PSEUDOGAP AND AVALANCHE SCALING RELATIONS AT YIELDING

A packing of bubbles is sheared slowly in a d-dimensional box of side L. Near the yield stress Σc four exponents are taken as inputs: θ (density of nearly unstable regions), d_f (growth of the largest avalanche), z (avalanche duration) and the dimension d. Three more follow:

τ = 2 − [θ/(1+θ)] d/d_f
ν = 1/(d − d_f)
β = 1 + z/(d − d_f)

Here τ describes avalanche sizes, ν the correlation length and β the flow rate.

1. CONVENTIONS AND PREMISES

Divide the box into N = (L/a)^d blocks of side a. Block i carries shear stress σ_i and yields at its threshold σ_i,th. Its distance to instability is x_i = σ_i,th − σ_i ≥ 0. The macroscopic stress Σ is the mean of the σ_i. The sign ∝ means asymptotic proportionality, with a prefactor independent of L or of Σ − Σc, as the case may be.

P1. Elasticity is linear and uniform, with shear modulus G. Between avalanches a strain increment Δγ raises every σ_i by G Δγ.

P2. Loading is quasi-static and strain-controlled: the strain is held fixed while an avalanche runs. There is no thermal activation. Each yielding event adds plastic strain ε0 to its block. The avalanche size S is the number of events, repeated yielding included.

P3. The state is stationary and Σ stays bounded. Just after an avalanche the x_i are independent draws from one density P(x) on a bounded interval, with P(x) ∝ x^θ as x → 0 and θ > 0. This vanishing density is the pseudogap.

P4. Sizes, treated as continuous with S ≥ 1, follow P(S) ∝ S^(−τ) f(S/S_c), with 1 < τ < 2 and S_c ∝ (L/a)^(d_f). The cutoff function f is bounded and non-increasing, f(0) = 1, and it falls faster than any power at large argument.

Premises P5 to P7, for steady flow above Σc, are stated in sections 5 and 6.

2. STRESS INCREMENT BEFORE AN AVALANCHE

By P1 all distances shrink by the same amount during loading. The next avalanche starts when the smallest distance reaches zero. The stress increment therefore equals

x_min = min(x_1, …, x_N).

Let m = 1 + θ. Integrating P(x) gives the cumulative distribution F(x). Define the stress scale x0 by

F(x) → (x/x0)^m as x → 0.

All N independent distances exceed x with probability

Prob(x_min > x) = [1 − F(x)]^N.

Set x = x0 y N^(−1/m). At fixed y,

[1 − F]^N → (1 − y^m/N)^N → exp(−y^m).

The mean of a non-negative variable is the integral of its survival probability:

⟨x_min⟩ = x0 N^(−1/m) ∫ [1 − F]^N dy, y from 0 to ∞.

The limit may be taken under the integral. On the bounded interval F is non-decreasing, positive for x > 0 and a power law near zero, so F ≥ c (x/x0)^m for some c > 0. Hence [1 − F]^N ≤ exp(−N F) ≤ exp(−c y^m), which is integrable; beyond the interval the survival probability is zero.

With t = y^m,

∫ exp(−y^m) dy = (1/m) ∫ t^(1/m − 1) e^(−t) dt = (1/m) Γ(1/m) = Γ(1 + 1/m).

Therefore

⟨x_min⟩ ≈ x0 Γ(1 + 1/(1+θ)) N^(−1/(1+θ)) ∝ L^(−d/(1+θ)).   (A)

3. STATIONARITY FIXES THE MEAN AVALANCHE

Averaging Hooke's law over the box gives

Σ = G(γ − γ_p),

where γ_p is the plastic strain averaged over blocks. One event raises γ_p by ε0/N. An avalanche of size S at fixed γ thus lowers Σ by

ΔΣ = G ε0 S/N.

After n cycles of loading and avalanche,

Σ_n − Σ_0 = (sum of n increments x_min) − (G ε0/N)(sum of n sizes S).

Divide by n and let n → ∞. The left side vanishes because Σ is bounded. The averages then satisfy

⟨x_min⟩ = G ε0 ⟨S⟩/N,
⟨S⟩ = N ⟨x_min⟩/(G ε0).   (B)

Inserting (A),

⟨S⟩ ∝ N^(1 − 1/(1+θ)) = N^(θ/(1+θ)) ∝ L^(dθ/(1+θ)).   (C)

Since θ > 0, the mean avalanche grows without bound as L increases.

4. THE SIZE EXPONENT τ

Calculate the same mean from P4:

⟨S⟩ = ∫ S^(1−τ) f(S/S_c) dS / ∫ S^(−τ) f(S/S_c) dS, S from 1 to ∞.

Denominator: τ > 1 makes the integral converge at large S even with f = 1. As S_c → ∞ it tends to 1/(τ − 1).

Numerator: put S = S_c u. It becomes

S_c^(2−τ) ∫ u^(1−τ) f(u) du, u from 1/S_c to ∞.

Because τ < 2, the lower limit can be sent to zero, and the integral tends to a finite constant. Hence

⟨S⟩ ∝ S_c^(2−τ) ∝ L^(d_f(2−τ)).   (D)

Equations (C) and (D) describe the same quantity for every large L, so their exponents agree:

d_f(2 − τ) = dθ/(1+θ),

τ = 2 − [θ/(1+θ)] d/d_f.   (E)

The premise τ > 1 now reads d_f > dθ/(1+θ), or equivalently d − d_f < d/(1+θ). The largest stress drop, ∝ L^(−(d−d_f)), therefore decays more slowly with L than the mean increment (A).

The plot below shows τ from (E) against θ for d = 3 and three assumed values of d_f. In each case τ falls from near 2 as θ grows, and it falls faster for smaller d_f. The curve for the smallest d_f comes close to the bound τ = 1 set by P4.

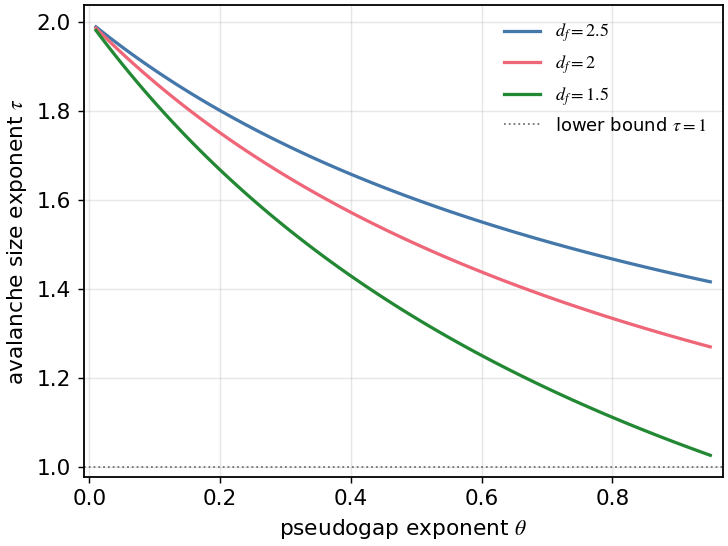

For a sharp cutoff, f = 1 up to S_c and 0 beyond, both integrals are elementary:

⟨S⟩ = [(τ−1)/(2−τ)] [S_c^(2−τ) − 1]/[1 − S_c^(1−τ)].   (F)

In that case the avalanches with S > b S_c, where 1/S_c < b < 1, carry the fraction

φ(b) = [1 − b^(2−τ)]/[1 − S_c^(−(2−τ))]   (G)

of the total plastic strain. At fixed b this tends to the positive constant 1 − b^(2−τ) as S_c → ∞: avalanches of the order of the cutoff carry a finite share of the strain.

5. THE CORRELATION LENGTH EXPONENT ν

Now hold Σ slightly above Σc, in a box much larger than the correlation length ξ.

P5. The largest avalanches have linear extent ξ. Their size obeys the law of P4 with L replaced by ξ: S_ξ ∝ (ξ/a)^(d_f), with d_f < d.

P6. Near Σc a region of side ξ has a single stress scale, Σ − Σc. The stress drop that its largest avalanche would cause at fixed strain of the region is proportional to this scale.

The region contains (ξ/a)^d blocks. By the bookkeeping of section 3 its drop is

G ε0 S_ξ/(ξ/a)^d ∝ (ξ/a)^(−(d−d_f)).

P6 equates the scaling of this drop with that of Σ − Σc:

Σ − Σc ∝ (ξ/a)^(−(d−d_f)).

Solving for ξ,

ξ/a ∝ (Σ − Σc)^(−ν), ν = 1/(d − d_f).   (H)

The condition d_f < d makes ν positive, so ξ diverges as Σ → Σc.

6. THE FLOW EXPONENT β

P7. An avalanche of extent ξ lasts a time T ∝ (ξ/a)^z, with z > 0. In steady flow each region of side ξ undergoes such avalanches at a mean rate proportional to 1/T, and they carry a fixed fraction of the plastic strain.

In steady flow the mean elastic strain Σ/G is constant. The shear rate then equals the plastic strain rate. One large avalanche adds to its region the plastic strain

ε0 S_ξ/(ξ/a)^d ∝ (ξ/a)^(−(d−d_f)).

Multiplying by the rate 1/T gives

γ̇ ∝ (ξ/a)^(−(d−d_f)−z).

Insert (H):

γ̇ ∝ (Σ − Σc)^(ν(d−d_f+z)) = (Σ − Σc)^β,

β = (d − d_f + z)/(d − d_f) = 1 + z/(d − d_f).   (I)

The two terms have separate origins. The strain per avalanche is proportional to Σ − Σc and supplies the 1. The slowing down, 1/T ∝ (Σ − Σc)^(νz), supplies the rest. Since z > 0, β exceeds 1 and the rate vanishes faster than linearly at Σc.

7. NUMERICAL ILLUSTRATION: A SHEARED BUBBLE PACKING

Take a model packing in d = 3 dimensions, in a cubic box of side L = 100 mm. All other inputs are assumed model parameters:

θ = 0.4, d_f = 1.5, z = 0.6
a = 2 mm, G = 40 Pa, ε0 = 0.05, x0 = 2 Pa

Exponents, from (E), (H) and (I):

τ = 1.43
ν = 0.667
β = 1.40

Number of blocks: N = (L/a)^d = 1.25 × 10⁵.

Mean stress increment, from (A): ⟨x_min⟩ = 4.17 × 10⁻⁴ Pa. Dividing by G gives a mean strain of 1.04 × 10⁻⁵ between avalanches.

Mean avalanche, from (B): ⟨S⟩ = 26.1 events.

Cutoff: assume the sharp form of f. Solving (F) numerically for this ⟨S⟩ gives S_c = 460. The largest stress drop is G ε0 S_c/N = 0.00736 Pa, which is larger than the mean increment. By (G) with b = 1/2, avalanches larger than S_c/2 carry a fraction 0.337 of the plastic strain.

Scaling with box size: doubling L multiplies the mean increment by 2^(−d/(1+θ)) = 0.226 and, by P4, the cutoff by 2^(d_f) = 2.83.

Scaling with stress: in steady flow just above Σc, doubling Σ − Σc multiplies the shear rate by 2^β = 2.64.